# Bond polarity, ionic resonance energy and dipole moment from orbital coefficients

## Problem

One electron moves in the field of two fixed nuclei A and B, with charges $Z_Ae$ and $Z_Be$, a distance $R$ apart. Its state is taken as a linear combination of one orbital on each nucleus.

- **(a)** Find the two energy levels, keeping the overlap of the orbitals.
- **(b)** Find the coefficients of the lower orbital and the polarity of the bond.
- **(c)** Find the ionic resonance energy, its quadratic limit and a bound on the error of that limit.
- **(d)** Find the dipole moment and compare it with that of point charges placed on the nuclei.
- **(e)** Carry the results over to a bond formed by two independent electrons.
- **(f)** Evaluate the required integrals for hydrogen-like 1s orbitals and general $Z_A$, $Z_B$.
- **(g)** Work out one numerical case.

## Premises and conventions

**P1. Hamiltonian.** The nuclei are clamped point charges and the electron is nonrelativistic. Lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The elementary charge $e>0$ is kept explicit in dipole moments. With $r_A$ and $r_B$ the distances of the electron from the nuclei,

$$
\hat H=-\tfrac12\nabla^2-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}. \tag{1}
$$

The nuclear repulsion $Z_AZ_B/R$ is a constant at fixed $R$ and is not included in $\hat H$.

**P2. Basis.** The trial function is

$$
\psi=c_A\phi_A+c_B\phi_B ,
$$

where $\phi_A$ and $\phi_B$ are fixed, real, normalised and linearly independent. The coefficients are real. The overlap $S=\langle\phi_A|\phi_B\rangle$ satisfies $0\le S<1$.

**P3. Geometry.** The $z$ axis runs from A to B with its origin at the midpoint, so A lies at $z=-R/2$ and B at $z=+R/2$. Each density $\phi_A^2$, $\phi_B^2$ is symmetric under inversion through its own nucleus. The dipole moment is the sum of charge times position, so for a neutral pair of charges it points from the negative to the positive one.

**P4. Parameters.** Write

$$
\varepsilon_A=\langle\phi_A|\hat H|\phi_A\rangle,\qquad
\varepsilon_B=\langle\phi_B|\hat H|\phi_B\rangle,\qquad
H_{AB}=\langle\phi_A|\hat H|\phi_B\rangle ,
$$

and define the mean level, the half-difference and the coupling:

$$
\bar\varepsilon=\frac{\varepsilon_A+\varepsilon_B}{2},\qquad
\delta=\frac{\varepsilon_A-\varepsilon_B}{2},\qquad
\beta=H_{AB}-\bar\varepsilon S. \tag{2}
$$

We take $\beta<0$. A positive $\delta$ means that B has the lower level.

Adding a constant $C$ to $\hat H$ adds $CS$ to $H_{AB}$ and $C$ to $\bar\varepsilon$. Hence $\beta$, like $\delta$, is independent of the zero of energy, whereas $H_{AB}$ depends on it when $S\neq0$. For $S=0$ the two couplings coincide.

## Solution

### (a) Energy levels

By the Rayleigh–Ritz variational principle, the best coefficients make the quotient

$$
E=\frac{c_A^2\varepsilon_A+c_B^2\varepsilon_B+2c_Ac_BH_{AB}}{c_A^2+c_B^2+2c_Ac_BS}
$$

stationary. Insert $\varepsilon_A=\bar\varepsilon+\delta$, $\varepsilon_B=\bar\varepsilon-\delta$ and $H_{AB}=\beta+\bar\varepsilon S$. The terms in $\bar\varepsilon$ reproduce the denominator, so the energy measured from the mean level, $x=E-\bar\varepsilon$, is

$$
x=\frac{\delta\,(c_A^2-c_B^2)+2\beta c_Ac_B}{c_A^2+c_B^2+2c_Ac_BS}. \tag{3}
$$

Setting the derivatives with respect to $c_A$ and $c_B$ to zero gives

$$
(\mathbf M-x\,\mathbf S)\,\mathbf c=0,\qquad
\mathbf M=\begin{pmatrix}\delta&\beta\\ \beta&-\delta\end{pmatrix},\qquad
\mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix}, \tag{4}
$$

where $\mathbf c$ is the column with entries $c_A$, $c_B$. We normalise it by

$$
\mathbf c^{\mathsf T}\mathbf S\,\mathbf c=c_A^2+c_B^2+2c_Ac_BS=1. \tag{5}
$$

A nonzero solution of (4) requires a vanishing determinant:

$$
(\delta-x)(-\delta-x)-(\beta-xS)^2=(1-S^2)x^2+2\beta Sx-(\delta^2+\beta^2)=0 .
$$

One quarter of the discriminant of this quadratic is

$$
\beta^2S^2+(1-S^2)(\delta^2+\beta^2)=\beta^2+(1-S^2)\delta^2 .
$$

With $\beta=-|\beta|$ the two levels are therefore

$$
E_\pm=\bar\varepsilon+x_\pm,\qquad
x_\pm=\frac{|\beta|S\pm W}{1-S^2},\qquad
W=\sqrt{\beta^2+(1-S^2)\delta^2}. \tag{6}
$$

Since $W\ge|\beta|>0$, the levels are distinct. The electron occupies the lower one, $E_-$.

Two special cases follow. For $S=0$, $x_\pm=\pm\sqrt{\delta^2+\beta^2}$. For $\delta=0$, $W=|\beta|$, so that $x_-=-|\beta|/(1+S)$ and $x_+=|\beta|/(1-S)$.

### (b) Coefficients and polarity

The products of coefficients follow from derivatives of $x_-$. Regard $\delta$, $\beta$ and $S$ as independent parameters of (4), and let $\lambda$ stand for $\delta$ or $\beta$. The root is simple, so $x_-$ and $\mathbf c$ are differentiable in $\lambda$. Differentiating (4) at fixed $S$ gives

$$
\left(\frac{\partial\mathbf M}{\partial\lambda}-\frac{\partial x_-}{\partial\lambda}\,\mathbf S\right)\mathbf c+(\mathbf M-x_-\mathbf S)\frac{\partial\mathbf c}{\partial\lambda}=0 .
$$

Multiply from the left by $\mathbf c^{\mathsf T}$. The last term vanishes, because the matrices are symmetric and (4) then gives $\mathbf c^{\mathsf T}(\mathbf M-x_-\mathbf S)=0$. With (5), what remains is the Hellmann–Feynman theorem for this problem:

$$
\frac{\partial x_-}{\partial\lambda}=\mathbf c^{\mathsf T}\frac{\partial\mathbf M}{\partial\lambda}\,\mathbf c . \tag{7}
$$

For $\lambda=\delta$ the right side is $c_A^2-c_B^2$. From (6), $\partial W/\partial\delta=(1-S^2)\delta/W$, so the left side is $-\delta/W$. Hence

$$
\boxed{\,p\equiv c_B^2-c_A^2=\frac{\delta}{\sqrt{\beta^2+(1-S^2)\delta^2}}\,} \tag{8}
$$

For $\lambda=\beta$ the right side of (7) is $2c_Ac_B$. Writing $x_-=(-\beta S-W)/(1-S^2)$ and using $\partial W/\partial\beta=\beta/W$, we obtain

$$
t\equiv2c_Ac_B=\frac{|\beta|/W-S}{1-S^2}. \tag{9}
$$

The normalisation (5) reads $c_A^2+c_B^2=1-St$. Combined with (8), it gives

$$
c_A^2=\tfrac12(1-St-p),\qquad c_B^2=\tfrac12(1-St+p). \tag{10}
$$

The relative sign of the coefficients is the sign of $t$.

**Meaning of $p$.** The electron density is

$$
\psi^2=c_A^2\phi_A^2+c_B^2\phi_B^2+2c_Ac_B\,\phi_A\phi_B ,
$$

and its three terms integrate to $c_A^2$, $c_B^2$ and the overlap population $St$. We adopt Mulliken's convention, which assigns half of the overlap population to each atom:

$$
n_A=c_A^2+\tfrac12St=\tfrac12(1-p),\qquad n_B=c_B^2+\tfrac12St=\tfrac12(1+p). \tag{11}
$$

Thus $p=n_B-n_A$ is the difference of the two populations, and we call it the polarity or ionicity. It has the sign of $\delta$: the atom with the lower level carries the larger population. For $S=0$, equation (8) becomes

$$
p=\frac{\delta}{\sqrt{\delta^2+\beta^2}}. \tag{12}
$$

**Range of the population picture.** By (9), $t>0$ is equivalent to $\beta^2>S^2W^2$. Inserting $W^2$ and cancelling the factor $1-S^2$ reduces this to

$$
|\beta|>S|\delta| . \tag{13}
$$

By (8), $|p|<1$ is equivalent to $\delta^2<W^2$, which is again (13). Under this one condition the two coefficients have the same sign and both populations lie between 0 and 1.

### (c) Ionic resonance energy

Take as the nonpolar reference the normalised combination with equal coefficients,

$$
\psi_0=\frac{\phi_A+\phi_B}{\sqrt{2(1+S)}} ,
$$

which has $p=0$. In (3) the term in $\delta$ then drops out, so the energy of $\psi_0$ in the same Hamiltonian is

$$
E_0=\bar\varepsilon-\frac{|\beta|}{1+S}. \tag{14}
$$

Define the ionic resonance energy of the electron, $\Delta_1=E_0-E_-$, as the energy gained when the coefficients are allowed to become unequal. From (6) and (14),

$$
\Delta_1=\frac{-|\beta|(1-S)-|\beta|S+W}{1-S^2}=\frac{W-|\beta|}{1-S^2}.
$$

Multiply numerator and denominator by $W+|\beta|$ and use $W^2-\beta^2=(1-S^2)\delta^2$:

$$
\boxed{\,\Delta_1=\frac{\delta^2}{W+|\beta|}\,} \tag{15}
$$

This is even in $\delta$ and positive for $\delta\ne0$. Polarisation lowers the energy whichever atom has the lower level.

**Quadratic limit.** Introduce

$$
y=\frac{(1-S^2)\delta^2}{\beta^2},\qquad W=|\beta|\sqrt{1+y}.
$$

For $y<1$ the binomial series $\sqrt{1+y}=1+y/2-y^2/8+\dots$ converges, and

$$
\Delta_1=\frac{\delta^2}{2|\beta|}-\frac{(1-S^2)\,\delta^4}{8|\beta|^3}+\dots \tag{16}
$$

With $\beta$ defined by (2), the leading term contains no further dependence on $S$. To the same order $p=\delta/|\beta|$, so $\Delta_1\approx\tfrac12|\beta|p^2$: the polarity is of first order in the level difference and the energy gain is of second order.

**Error bound.** Dividing the leading term of (16) by (15) gives

$$
\frac{\delta^2/(2|\beta|)}{\Delta_1}=\frac{1+\sqrt{1+y}}{2}.
$$

Since $1\le\sqrt{1+y}\le1+y/2$ for $y\ge0$,

$$
1\le\frac{\delta^2/(2|\beta|)}{\Delta_1}\le1+\frac y4 . \tag{17}
$$

The quadratic form thus overestimates $\Delta_1$ by a fraction of at most $y/4$. In the opposite limit, $y\to\infty$, equation (15) gives $\Delta_1/|\delta|\to1/\sqrt{1-S^2}$, so the growth is linear.

The full $\Delta_1$ follows the parabola $\delta^2/(2|\beta|)$ at small $\delta$ and then bends away toward linear growth, staying between the parabola and the lower bound from (17), which is the parabola divided by $1+y/4$. All three are plotted in units of $|\beta|$ against $\delta/|\beta|$, with the overlap fixed at the value $S$ = 0.515 of the model ion in part (g). The vertical lines mark that ion, at $\delta/|\beta|$ = 0.578, and the point $y=1$, beyond which the series (16) diverges.

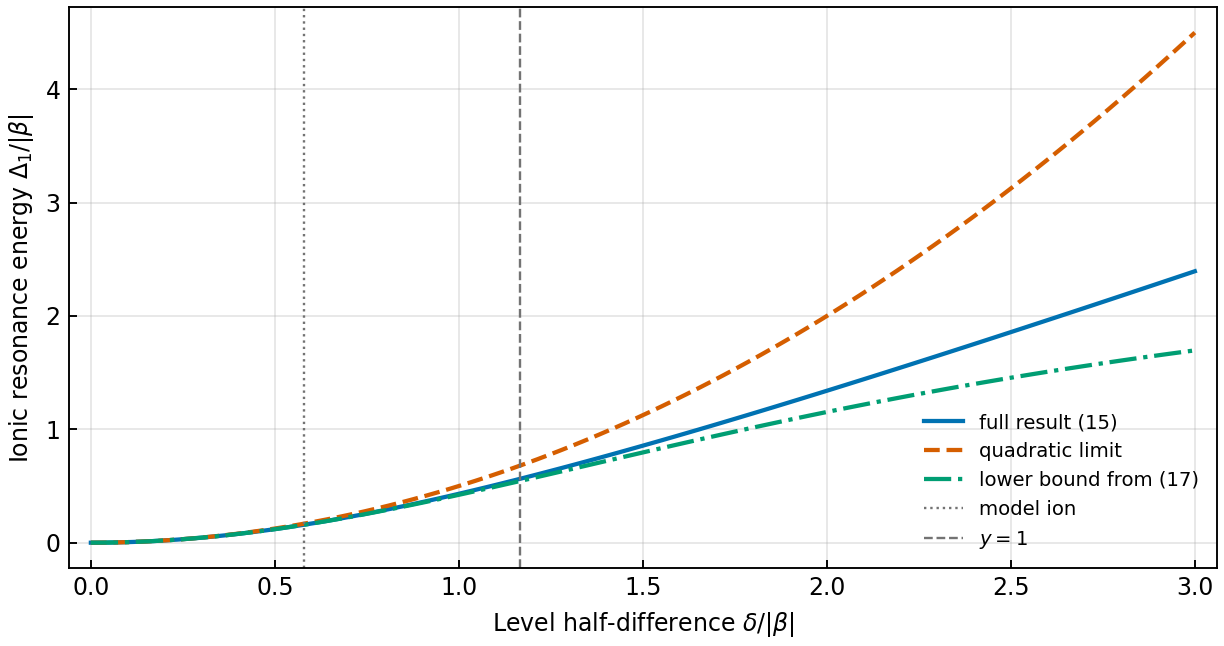

**Dependence on the reference.** For $\delta>0$, the lowering of the orbital below the lower diagonal level is a different quantity:

$$
\varepsilon_B-E_-=-\delta-x_- .
$$

By (7) and (8), its derivative with respect to $\delta$ at fixed $\beta$ and $S$ is $p-1$, which is negative under condition (13). A growing level difference therefore increases the gain relative to $\psi_0$ while it decreases the gain relative to an electron confined to $\phi_B$.

### (d) Dipole moment

The coordinate $z+R/2$ is odd under inversion through A, while $\phi_A^2$ is even by P3. The integral of their product vanishes, and the same argument applies at B. Therefore

$$
\langle\phi_A|z|\phi_A\rangle=-\frac R2,\qquad\langle\phi_B|z|\phi_B\rangle=+\frac R2 .
$$

For $S>0$, define the centroid $\bar z$ of the overlap density, measured from the midpoint, by

$$
S\bar z=\langle\phi_A|z|\phi_B\rangle . \tag{18}
$$

Integrating $z$ over the three terms of $\psi^2$ gives the mean position of the electron:

$$
\langle z\rangle=\frac R2\,(c_B^2-c_A^2)+2c_Ac_BS\bar z=\frac{Rp}{2}+tS\bar z . \tag{19}
$$

The nuclei contribute $eZ_A(-R/2)+eZ_B(R/2)$ to the dipole moment and the electron contributes $-e\langle z\rangle$. The component along the bond, taken about the midpoint, is

$$
\boxed{\,\mu_1=\frac{eR}{2}(Z_B-Z_A)-\frac{eR}{2}(c_B^2-c_A^2)-2e\,c_Ac_BS\bar z\,} \tag{20}
$$

The ion has the net charge $Q=e(Z_A+Z_B-1)$. Moving the origin to $z_0$ subtracts $z_0$ from every position and changes $\mu_1$ into $\mu_1-Qz_0$. For $Q\neq0$ the origin is therefore part of the statement of the result.

Now replace the ion by the point charges $e(Z_A-n_A)$ at A and $e(Z_B-n_B)$ at B. By (11) their dipole moment is

$$
\mu_{\rm pc}=\frac{eR}{2}(Z_B-Z_A-p),
$$

so that

$$
\mu_1-\mu_{\rm pc}=-2e\,c_Ac_BS\bar z . \tag{21}
$$

The two charge distributions have the same total charge, so this difference does not depend on the origin chosen for the dipole moments. It arises because equal division of the overlap population places its centroid at the midpoint, whereas the overlap density has its centroid at $\bar z$. The point charges reproduce the dipole moment if and only if $c_Ac_BS\bar z=0$.

### (e) The electron-pair bond

Parts (a) to (c) used the symmetric matrix problem (4) and not the form (1) of the Hamiltonian. They carry over to a pair under two further premises.

**P5. Independent electrons.** Each atom supplies one electron and has a point core of charge $+e$. Two electrons of opposite spin occupy the lower orbital of an effective one-electron Hamiltonian, whose parameters are defined as in P4. The bond energy $D$ is the fall of the sum of orbital energies from $\varepsilon_A+\varepsilon_B$ to $2E_-$.

**P6. Additive nonpolar part.** The quantity $|\beta|/(1+S)$ for the bond AB is the arithmetic mean of the same quantity for the bonds AA and BB.

**Energy.** From P5, (14) and the definition of $\Delta_1$,

$$
D_{AB}=2\bar\varepsilon-2E_-=\frac{2|\beta|}{1+S}+2\Delta_1 .
$$

The homonuclear bonds have $\delta=0$ and hence no second term. By P6 the mean of their bond energies equals the first term. The extra bond energy is

$$
\boxed{\,\Delta_2=D_{AB}-\tfrac12(D_{AA}+D_{BB})=\frac{2\delta^2}{W+|\beta|}\approx\frac{\delta^2}{|\beta|}\,} \tag{22}
$$

The last form is twice the one-electron value and obeys the same relative error bound (17).

Define an electronegativity for each atom X by $\chi_X=-\varepsilon_X/\kappa$, where $\kappa$ is a fixed positive energy. Then $\delta=\kappa(\chi_B-\chi_A)/2$, and for $y\ll1$

$$
\Delta_2\approx\frac{\kappa^2}{4|\beta|}\,(\chi_B-\chi_A)^2 . \tag{23}
$$

For a set of bonds, this has the form of Pauling's quadratic law if each $\varepsilon_X$ is the same in all bonds of X and the bonds share the same $|\beta|$.

**Ionic structures.** The spatial wave function of the pair is

$$
\psi(1)\psi(2)=c_A^2\,\phi_A(1)\phi_A(2)+c_B^2\,\phi_B(1)\phi_B(2)+c_Ac_B\left[\phi_A(1)\phi_B(2)+\phi_B(1)\phi_A(2)\right].
$$

For $S=0$ the four products are orthonormal, so the structures $\mathrm{A^-B^+}$ and $\mathrm{A^+B^-}$ have the weights $c_A^4$ and $c_B^4$. Because then $c_A^2+c_B^2=1$, their difference is $c_B^4-c_A^4=p$. The polarity is the net weight of the ionic structure $\mathrm{A^+B^-}$.

**Dipole moment.** The two equal cores contribute nothing about the midpoint, and each electron contributes $-e\langle z\rangle$. The molecule is neutral, so the result holds for any origin. From (19),

$$
\boxed{\,\mu_2=-\left[eR\,(c_B^2-c_A^2)+4e\,c_Ac_BS\bar z\right]} \tag{24}
$$

The Mulliken charges are $e(1-2n_A)=+ep$ on A and $e(1-2n_B)=-ep$ on B. They account for the first term, the ionicity times $eR$, and omit the second. For $\delta=0$, equations (8) and (9) give $p=0$ and $t=1/(1+S)$, which leaves

$$
\mu_2=-\frac{2eS\bar z}{1+S}.
$$

A bond with equal populations thus has a dipole moment whenever its overlap density is off centre.

### (f) Integrals for the one-electron ion

Return to the Hamiltonian (1) and choose the ground-state orbitals of the separate one-electron atoms, for X = A, B:

$$
\phi_X=\sqrt{\frac{Z_X^3}{\pi}}\;e^{-Z_Xr_X},\qquad
\left(-\tfrac12\nabla^2-\frac{Z_X}{r_X}\right)\phi_X=-\frac{Z_X^2}{2}\,\phi_X . \tag{25}
$$

In exponentials, $e$ denotes the base of natural logarithms. These orbitals are spherical and positive, so P3 holds and $S>0$.

**Diagonal elements.** By the shell theorem, a spherical shell of unit charge and radius $r$ produces at distance $R$ from its centre the potential $1/R$ if $r<R$ and $1/r$ if $r>R$. The potential of the density $\phi_X^2$ at the other nucleus is therefore

$$
J_X=4Z_X^3\left[\frac1R\int_0^Rr^2e^{-2Z_Xr}\,dr+\int_R^\infty r\,e^{-2Z_Xr}\,dr\right]
=\frac1R-\left(Z_X+\frac1R\right)e^{-2Z_XR}.
$$

With (1) and (25),

$$
\varepsilon_A=-\tfrac12Z_A^2-Z_BJ_A,\qquad\varepsilon_B=-\tfrac12Z_B^2-Z_AJ_B . \tag{26}
$$

**Two-centre integrals.** Use the prolate spheroidal coordinates

$$
\xi=\frac{r_A+r_B}{R}\ge1,\qquad\eta=\frac{r_A-r_B}{R}\in[-1,1].
$$

Then $r_A=R(\xi+\eta)/2$ and $r_B=R(\xi-\eta)/2$. The relation $r_A^2-r_B^2=2Rz$ gives $z=R\xi\eta/2$. After integration over the azimuth, the volume element is $(\pi R^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$. The overlap density is

$$
\phi_A\phi_B=\frac N\pi\,e^{-u\xi+v\eta},\qquad
N=(Z_AZ_B)^{3/2},\quad u=\frac{(Z_A+Z_B)R}{2},\quad v=\frac{(Z_B-Z_A)R}{2}.
$$

Each integral then separates into products of

$$
F_n=\int_1^\infty\xi^ne^{-u\xi}\,d\xi,\qquad G_n=\int_{-1}^1\eta^ne^{v\eta}\,d\eta .
$$

For $v\neq0$, direct integration gives $F_0=e^{-u}/u$ and $G_0=2\sinh v/v$, and integration by parts gives

$$
F_n=\frac{e^{-u}+nF_{n-1}}{u},\qquad G_n=\frac{e^{v}-(-1)^ne^{-v}-nG_{n-1}}{v}.
$$

The polynomial in the integrand is $\xi^2-\eta^2$ for the overlap and $\xi^3\eta-\xi\eta^3$ for its first moment, so

$$
S=\frac{NR^3}{4}\,(F_2G_0-F_0G_2),\qquad S\bar z=\frac{NR^4}{8}\,(F_3G_1-F_1G_3). \tag{27}
$$

In $K_X=\langle\phi_A|1/r_X|\phi_B\rangle$, the distance $r_X$ cancels one factor of $\xi^2-\eta^2=(\xi+\eta)(\xi-\eta)$:

$$
K_A=\frac{NR^2}{2}\,(F_1G_0-F_0G_1),\qquad K_B=\frac{NR^2}{2}\,(F_1G_0+F_0G_1).
$$

Since $\hat H$ is Hermitian, it may act on either $\phi_B$ or $\phi_A$. With (25) this gives two equal expressions:

$$
H_{AB}=-\tfrac12Z_B^2S-Z_AK_A=-\tfrac12Z_A^2S-Z_BK_B . \tag{28}
$$

**Sign of $\bar z$.** In the integral for $S\bar z$, combine the contributions from $\eta$ and $-\eta$. For $0<\eta<1$ the integrand becomes a positive factor times $\eta\sinh(v\eta)$, which has the sign of $v$. The overlap centroid is therefore displaced toward the nucleus of larger charge, whose orbital is the more compact. For $Z_A=Z_B$, the quantities $\bar z$, $\delta$, $p$, $\Delta_1$ and $\mu_1$ all vanish.

### (g) Numerical illustration

Take a model ion with the assumed charge numbers $Z_A$ = 0.8 and $Z_B$ = 1, clamped at an assumed distance $R$ = 2.5 $a_0$. All results below are those of this model in the basis (25). Here $u$ = 2.25 and $v$ = 0.250, and equations (26) to (28) and (2) give:

| Quantity | Value |
|---|---|
| $S$ | 0.5154 |
| $\bar z$ | 0.1692 $a_0$ |
| $\varepsilon_A$ | −0.6980 $E_h$ |
| $\varepsilon_B$ | −0.8125 $E_h$ |
| $H_{AB}$ | −0.4883 $E_h$ |
| $\bar\varepsilon$ | −0.7552 $E_h$ |
| $\delta$ | 0.05722 $E_h$ |
| $\beta$ | −0.09901 $E_h$ |

The coupling is negative, as P4 requires. Its magnitude exceeds $S|\delta|$ = 0.0295 $E_h$, so condition (13) holds.

**Level.** Equation (6) gives $W$ = 0.1105 $E_h$ and $E_-$ = −0.8362 $E_h$. Adding the nuclear repulsion gives a total energy of −0.5162 $E_h$. This lies below the energy $-Z_B^2/2$ = −0.5000 $E_h$ of the separated fragments with the electron on B, so the model ion is bound at this distance.

**Polarity.** Equations (8) to (10) give $p$ = 0.518, $t$ = 0.518, $c_A$ = 0.328 and $c_B$ = 0.791. The populations are $n_A$ = 0.241 and $n_B$ = 0.759. The zero-overlap formula (12), with the same $\delta$ and $\beta$, gives the smaller value 0.500.

**Ionic resonance energy.** Equation (15) gives $\Delta_1$ = 0.0156 $E_h$, or 0.425 eV. The quadratic form $\delta^2/(2|\beta|)$ gives 0.450 eV, which is too large by 5.8 %. With $y$ = 0.245, the bound (17) allows 6.1 %.

**Dipole moment.** The terms of (20), about the midpoint, are:

| Contribution | Value in $ea_0$ |
|---|---|
| Nuclei, $eR(Z_B-Z_A)/2$ | 0.250 |
| Population difference, $-eRp/2$ | -0.647 |
| Overlap density, $-2e\,c_Ac_BS\bar z$ | -0.045 |
| Total, $\mu_1$ | -0.443 |

The total is −1.12 debye, against −1.01 debye for the point charges. The overlap term has the same sign as the population term and adds 7.0 % to it. An ionicity inferred from the electronic dipole moment as $2\langle z\rangle/R$ would be 0.554, larger than the polarity $p$ = 0.518 of the orbital.